Ovchinnikov's spin rule for alternant π systems

1. Premises and statement

A π network is represented by a graph. Its N sites are the conjugated carbon atoms, and its edges are the bonds between them. Four premises define the model.

P1 (Heisenberg model). Each site i holds one π electron, and the state of the site is the state of that electron's spin ½. The spin operator ŝᵢ is measured in units of ħ. The Hamiltonian is

H = Σ Jᵢⱼ (ŝᵢ·ŝⱼ − ¼),   (1)

where the sum runs over the bonds, each counted once. The constant ¼ fixes the zero of energy.

P2 (antiferromagnetic coupling). Jᵢⱼ > 0 on every bond. The couplings may differ from bond to bond.

P3 (alternant, or bipartite, network). The sites divide into a starred set A of n* sites and an unstarred set B of n° sites, such that every bond joins a site of A to a site of B. The names are chosen so that n* ≥ n° ≥ 1.

P4 (connected network). Any two sites are joined by a path of bonds.

By P3 the set changes at each step along a path. By P4 the assignment of one site therefore fixes the assignment of all the others, so the difference between n* and n° is a property of the graph.

The total spin operator is Ŝ = Σ ŝᵢ. The eigenvalues of Ŝ² are written S(S + 1), and those of Ŝᶻ are written M. Let E(S) be the lowest energy among the states of total spin S, and define

S₀ = |n* − n°|/2.   (2)

Theorem (Ovchinnikov's rule, in the form of the Lieb–Mattis theorem). Under P1–P4 the ground level of H is a single multiplet of spin S₀, so its degeneracy is 2S₀ + 1. Above S₀ the lowest energies rise strictly with the spin,

E(S₀) < E(S₀ + 1) < … < E(N/2) = 0,   (3)

and for every allowed spin below S₀,

E(S) > E(S₀).   (4)

The proof determines the total spin of the lowest state at each fixed M and then compares these states with one another.

2. Derivation

Step 1. Conserved quantities and sectors

For two spins ½,

(ŝᵢ + ŝⱼ)² = 3/2 + 2 ŝᵢ·ŝⱼ.

The left side is 2 on the triplet and 0 on the singlet, so ŝᵢ·ŝⱼ is ¼ on the triplet and −¾ on the singlet. Let Pᵢⱼ be the operator that swaps the spin states of sites i and j. It is +1 on the symmetric triplet and −1 on the antisymmetric singlet. The operators ŝᵢ·ŝⱼ − ¼ and ½(Pᵢⱼ − 1) thus agree on all four states of the pair, and

H = ½ Σ Jᵢⱼ (Pᵢⱼ − 1).   (5)

In this convention an isolated bond has its singlet at −Jᵢⱼ and its triplet at 0. The state with all spins up is unchanged by every swap and has energy 0. It belongs to the single multiplet with S = N/2, which gives E(N/2) = 0.

A swap reorders the terms of Ŝ = Σ ŝᵢ and leaves the sum unchanged. Hence H commutes with every component of Ŝ and with Ŝ². By the theory of angular momentum, the eigenstates of H can be grouped into multiplets, each with one energy, one spin S, and 2S + 1 members M = −S, …, S.

Call the space of all states with a given M the sector M. It contains one member of each multiplet with S ≥ |M| and no member of any other multiplet. A state in this sector has N/2 − M down spins, so the dimension of the sector is the binomial coefficient

D(M) = N!/[(N/2 − M)! (N/2 + M)!].   (6)

The number of multiplets of spin S is then D(S) − D(S + 1), with D(N/2 + 1) taken as 0. Since D(M) decreases strictly for M ≥ 0, every spin occurs from 0 (even N) or ½ (odd N) up to N/2 in unit steps. These are the allowed spins.

Step 2. Matrix elements in a sector

A configuration σ assigns up or down to each site, and |σ⟩ is the corresponding product state. The configurations with N/2 − M down spins form an orthonormal basis of sector M.

Apply one term of (5) to |σ⟩. If the two spins of the bond are parallel, the swap does nothing and the term gives zero. If they are antiparallel, the term gives ½Jᵢⱼ(|τ⟩ − |σ⟩), where τ is σ with these two spins interchanged. Call σ and τ linked when they are related in this way. Linked configurations differ at the two ends of one bond, so that bond is determined by the pair. The matrix elements are

⟨σ|H|σ⟩ = −½ Σ′ Jᵢⱼ,
⟨τ|H|σ⟩ = +½ Jᵢⱼ   if σ and τ are linked through the bond ij,   (7)

where Σ′ runs over the bonds whose spins are antiparallel in σ. All other elements vanish. The matrix is real and symmetric, and by P2 its nonzero off-diagonal elements are positive.

Step 3. The Marshall signs

Let d(σ) be the number of down spins on the unstarred set B. Define a new orthonormal basis, the signed basis, by

|σ̃⟩ = (−1)^d(σ) |σ⟩.   (8)

Write h(τ,σ) for the matrix of H in this basis. It is the element of (7) multiplied by (−1)^[d(σ) + d(τ)], so the diagonal elements do not change.

By P3, every bond has one end in A and one in B. Interchanging antiparallel spins on a bond therefore moves one down spin from A to B or from B to A. For linked configurations d(τ) = d(σ) ± 1, and the sign factor is −1. This gives

h(τ,σ) = −½ Jᵢⱼ < 0   for linked σ and τ,
h(τ,σ) = 0   for all other τ ≠ σ.   (9)

The signs in (8) depend on the division into A and B, but not on which pairs are bonded or on the sizes of the couplings. One signed basis therefore serves for every network with the same two sets.

Step 4. Each sector is connected by links

We show that any two configurations of one sector are joined by a chain of linked configurations.

The two configurations have the same number of down spins, so one is obtained from the other by a permutation of the sites. Every permutation is a product of swaps of two sites. It remains to write the swap of two arbitrary sites i and k as a product of swaps across bonds.

By P4 there is a shortest path from i to k, and we use induction on its length. If the length is 1, Pᵢₖ is itself a bond swap. Otherwise let j be the site that follows i on the path. Then

Pᵢₖ = Pᵢⱼ Pⱼₖ Pᵢⱼ.

To verify this, let the sites i, j, k carry the spin states (x, y, z). The three swaps turn them successively into (y, x, z), (y, z, x) and (z, y, x), which is the action of Pᵢₖ. Here Pᵢⱼ is a bond swap, and Pⱼₖ is a product of bond swaps by the induction hypothesis, since j and k are joined by a shorter path.

One configuration is thus carried into the other by a sequence of bond swaps. A swap that meets parallel spins changes nothing and can be dropped from the sequence. Each remaining swap is a link, which proves the claim.

Step 5. The lowest state of a sector is unique and positive

Steps 3 and 4 supply the conditions of the Perron–Frobenius theorem for a real symmetric matrix. Its proof in this case has four parts.

Let e be the lowest eigenvalue of h in sector M. For a real normalised vector c with components c(σ), define

Q(c) = Σ h(τ,σ) c(τ) c(σ),

summed over all σ and τ of the sector. By the variational principle Q(c) ≥ e, with equality if and only if c is an eigenvector with eigenvalue e. Since h is real and symmetric, its eigenvectors can be chosen real. Let c be such an eigenvector for e, and let u have the components u(σ) = |c(σ)|. The vector u is also normalised.

(a) The vector u is a lowest eigenvector. The diagonal terms cancel in the difference

Q(c) − Q(u) = Σ h(τ,σ) [c(τ)c(σ) − |c(τ)c(σ)|],   (10)

which leaves a sum over τ ≠ σ. Each bracket is zero or negative, and by (9) so is each matrix element. Every term of (10) is therefore zero or positive, and Q(u) ≤ Q(c) = e. The variational principle requires Q(u) ≥ e. Hence Q(u) = e, and u is an eigenvector for e.

(b) No component vanishes. Suppose that u(σ) = 0 for some σ. Row σ of the eigenvalue equation for u then reads

Σ h(σ,τ) u(τ) = 0,   summed over τ ≠ σ.   (11)

No term in (11) is positive, so each term is zero. By (9), u(τ) = 0 for every τ linked to σ. Repeating the argument along the chains of Step 4 makes u vanish on the whole sector, which contradicts its normalisation.

(c) All components of c have the same sign. By (a), the sum (10) is zero, so each of its terms is zero. For a linked pair h(τ,σ) ≠ 0, and therefore c(τ)c(σ) = |c(τ)c(σ)|. By (b) this product is not zero, so linked configurations have components of equal sign. Step 4 extends the common sign to the whole sector.

(d) The eigenvalue e is nondegenerate. If it were degenerate, it would have two orthogonal real eigenvectors. By (b) and (c), each would have nonzero components of one sign. Their scalar product would be a sum of nonzero terms of one sign and could not vanish.

With a suitable overall sign, the unique lowest state of sector M is therefore

|Ψ(M)⟩ = Σ (−1)^d(σ) c(σ) |σ⟩,   with every c(σ) > 0.   (12)

This is the Marshall sign rule.

The operator Ŝ² commutes with H and Ŝᶻ, so Ŝ²|Ψ(M)⟩ lies in the same sector and in the same eigenspace of H. By (d) it is a multiple of |Ψ(M)⟩. The state Ψ(M) thus has a definite total spin, which the next two steps determine.

Step 6. A solvable reference network

Keep the sites and the sets A and B, but join every site of A to every site of B with one common coupling K > 0. This network satisfies P1–P4. Steps 1–5 apply to it with the same signed basis, so it has in each sector a unique lowest state Φ(M) of the form (12).

Put a = n*/2 and b = n°/2, so that a ≥ b, a + b = N/2 and a − b = S₀. Let Ŝ_A and Ŝ_B be the total spins of the two sets. There are n*n° = 4ab bonds, and (1) becomes

H_ref = K (Ŝ_A·Ŝ_B − ab).   (13)

From Ŝ = Ŝ_A + Ŝ_B we have 2 Ŝ_A·Ŝ_B = Ŝ² − Ŝ_A² − Ŝ_B². The three squares commute with one another and with Ŝᶻ. In terms of their quantum numbers S, S_A and S_B, the eigenvalues of (13) are

E_ref = K (g/2 − ab),
g = S(S + 1) − S_A(S_A + 1) − S_B(S_B + 1).   (14)

The quantum numbers obey S_A ≤ a and S_B ≤ b, and both upper limits occur, because all spins of a set can be parallel. By the rule for adding angular momenta, S runs from |S_A − S_B| to S_A + S_B in unit steps. In sector M there is the further condition S ≥ |M|. We minimise g in two cases.

Case 1: |M| ≥ S₀. The function x(x + 1) increases for x ≥ 0, so the conditions S ≥ |M|, S_A ≤ a and S_B ≤ b give

g ≥ |M|(|M| + 1) − a(a + 1) − b(b + 1).

The bound is reached at S_A = a, S_B = b and S = |M|. This combination exists, because |M| lies between a − b and a + b and differs from a + b by an integer. Since a(a + 1) + b(b + 1) + 2ab = (a + b)(a + b + 1), the lowest energy of the sector is

E_ref = ½K [|M|(|M| + 1) − (N/2)(N/2 + 1)].   (15)

The lowest state is unique, so Φ(M) is this state and has spin |M|.

Case 2: |M| < S₀. Let p be the larger and q the smaller of S_A and S_B. The addition rule gives S ≥ p − q, and hence

g ≥ (p − q)(p − q + 1) − p(p + 1) − q(q + 1) = −2q(p + 1).

Now q ≤ S_B ≤ b. Also p ≤ a, because neither S_A nor S_B exceeds a. It follows that g ≥ −2b(a + 1). This bound is reached at S_A = a, S_B = b and S = a − b = S₀, and that multiplet has a member in sector M because |M| < S₀. The lowest energy of the sector is

E_ref = −K b(2a + 1) = −½K n°(n* + 1).   (16)

By uniqueness, Φ(M) is this state and has spin S₀.

In both cases the spin of Φ(M) is the larger of |M| and S₀.

Step 7. Transfer to the given network

Let c(σ) and r(σ) be the components of Ψ(M) and Φ(M) in the signed basis. By Step 5 both sets of components are positive, so

⟨Φ(M)|Ψ(M)⟩ = Σ r(σ) c(σ) > 0.   (17)

Both states are eigenvectors of the Hermitian operator Ŝ², and eigenvectors of a Hermitian operator with different eigenvalues are orthogonal. By (17) these two are not orthogonal, so they have the same spin. For any network that satisfies P1–P4,

spin of Ψ(M) = max(|M|, S₀).   (18)

Step 8. The ground state and the order of the levels

Take first the sector M = 0 for even N, or M = ½ for odd N. By Step 1 it contains one member of every multiplet, so its lowest energy is the ground-state energy. That energy is nondegenerate within the sector, so a single multiplet has it. The number S₀ = N/2 − n° is a non-negative integer for even N and a positive half-integer for odd N, so S₀ ≥ M in this sector. By (18) the ground multiplet has spin S₀. Its degeneracy is 2S₀ + 1, which proves the first part of the theorem.

Next take a spin S with S₀ ≤ S < N/2, and consider the sector M = S. By (18) its lowest state has spin S. Every multiplet of spin S is represented in the sector, so the energy of that state is E(S). The lowest multiplet of spin S + 1 also has a member in this sector. That member is orthogonal to Ψ(S), because its spin is different. Since the lowest level of the sector is nondegenerate,

E(S) < E(S + 1).

Applying this to S = S₀, S₀ + 1, …, N/2 − 1 and using E(N/2) = 0 gives (3).

Finally, a multiplet with S < S₀ is different from the ground multiplet. The ground multiplet is unique, so the other lies strictly higher. This is (4), and the proof is complete.

3. Range of validity

The theorem holds for every finite network that satisfies P1–P4. Premise P1 gave the conservation laws and the matrix elements (7). Premises P2 and P3 together gave the signs in (9). Premise P4 gave the chains of links, and through them the uniqueness of the lowest states and the strict inequalities.

The sizes of the couplings entered none of these arguments. The ground-state spin and the order (3) are therefore unchanged when the Jᵢⱼ are varied through any positive values. They are also unchanged when a bond with positive coupling is added between a starred and an unstarred site, since P1–P4 and the numbers n* and n° are preserved.

4. Numerical illustration: m- and p-xylylene

Both networks have N = 8. Number the ring carbons 1 to 6 in order, and the two methylene carbons 7 and 8. Each network has the six ring bonds and the bond 1–7. The eighth bond is 3–8 in the meta isomer and 4–8 in the para isomer.

Around the ring, sites 2, 4, 6 belong to one set and sites 1, 3, 5 to the other. Each methylene carbon belongs to the set opposite to that of its ring neighbour. Hence:

meta: A = {2, 4, 6, 7, 8}, B = {1, 3, 5}, S₀ = (5 − 3)/2 = 1.
para: A = {2, 4, 6, 7}, B = {1, 3, 5, 8}, S₀ = (4 − 4)/2 = 0.

The rule gives a triplet ground state for the meta network and a singlet ground state for the para network.

To obtain energies, we give all eight bonds the same coupling, with the assumed value J = 2 eV. The energies below are those of this model. By (6), the 256 configurations fall into sectors of dimension 70, 56, 28, 8 and 1 for |M| = 0, 1, 2, 3 and 4. Diagonalising (1) together with Ŝ², without use of the theorem, gives the lowest energy for each spin.

S    multiplets    E(S)/J, meta    E(S)/J, para
0    14            -4.9622         -5.5017
1    28            -5.3214         -5.1377
2    20            -4.2224         -4.2779
3    7             -2.2981         -2.2808
4    1             0               0

The para energies rise from S = 0 onward, as (3) requires for S₀ = 0. The meta energies rise from S = 1 onward, and the lowest meta singlet lies above the lowest triplet, as (3) and (4) require for S₀ = 1.

The total spin S runs from 0 to 4 in the figure, which shows the lowest energy E(S)/J of both networks with the same coupling J on all eight bonds; the lines between the allowed spins only guide the eye. The two isomers nearly coincide for S ≥ 2 and separate at lower spin. Each has its minimum at its own S₀, with E(1)/J = -5.3214 for meta and E(0)/J = -5.5017 for para.

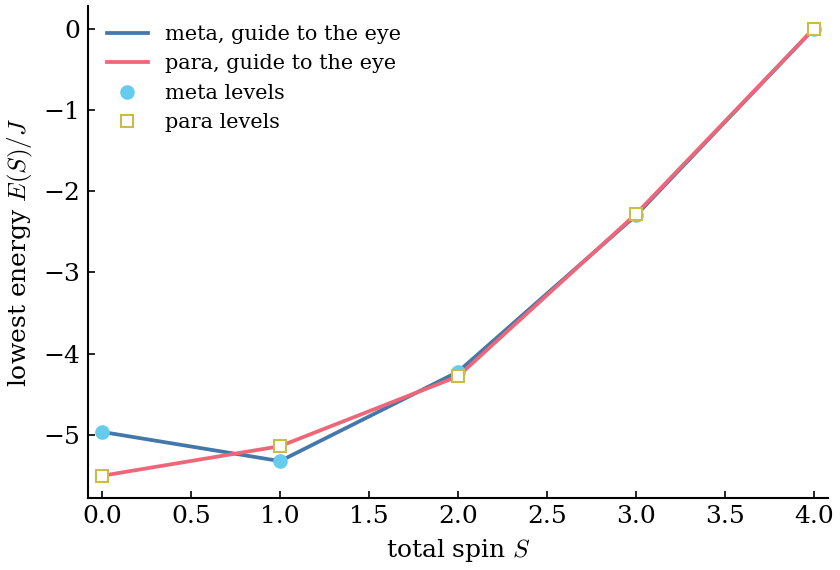

The row S = 3 also follows from an 8 × 8 matrix. In the sector M = 3, a configuration is specified by the site of its one down spin. By (7) the Hamiltonian in this sector is −½JL, where Lᵢᵢ is the number of bonds at site i, Lᵢⱼ = −1 for bonded sites, and all other elements are zero. By (18) the lowest state of the sector has spin 3, so E(3) = −½Jλ, with λ the largest eigenvalue of L. The values λ = 4.5962 for meta and λ = 4.5616 for para reproduce that row.

The ground states in the sector M = 0 obey the sign rule (12). All 70 normalised amplitudes c(σ) are positive. They range from 0.0178 to 0.229 for meta and from 0.00894 to 0.396 for para. The overlaps (17) with the reference states are 0.896 for meta and 0.886 for para. The reference state is a triplet for the meta division of the sites and a singlet for the para division, and these nonzero overlaps pass the same spins to the two ground states.

The singlet–triplet gaps of the model are

meta: E(0) − E(1) = 0.359 J = 0.718 eV, with the triplet lower,
para: E(1) − E(0) = 0.364 J = 0.728 eV, with the singlet lower.

The sizes of these gaps rest on the assumed equal couplings. Their signs follow from (2) for any positive couplings: moving one methylene group from ring position 4 to ring position 3 transfers site 8 from the unstarred to the starred set and raises the ground-state spin from 0 to 1.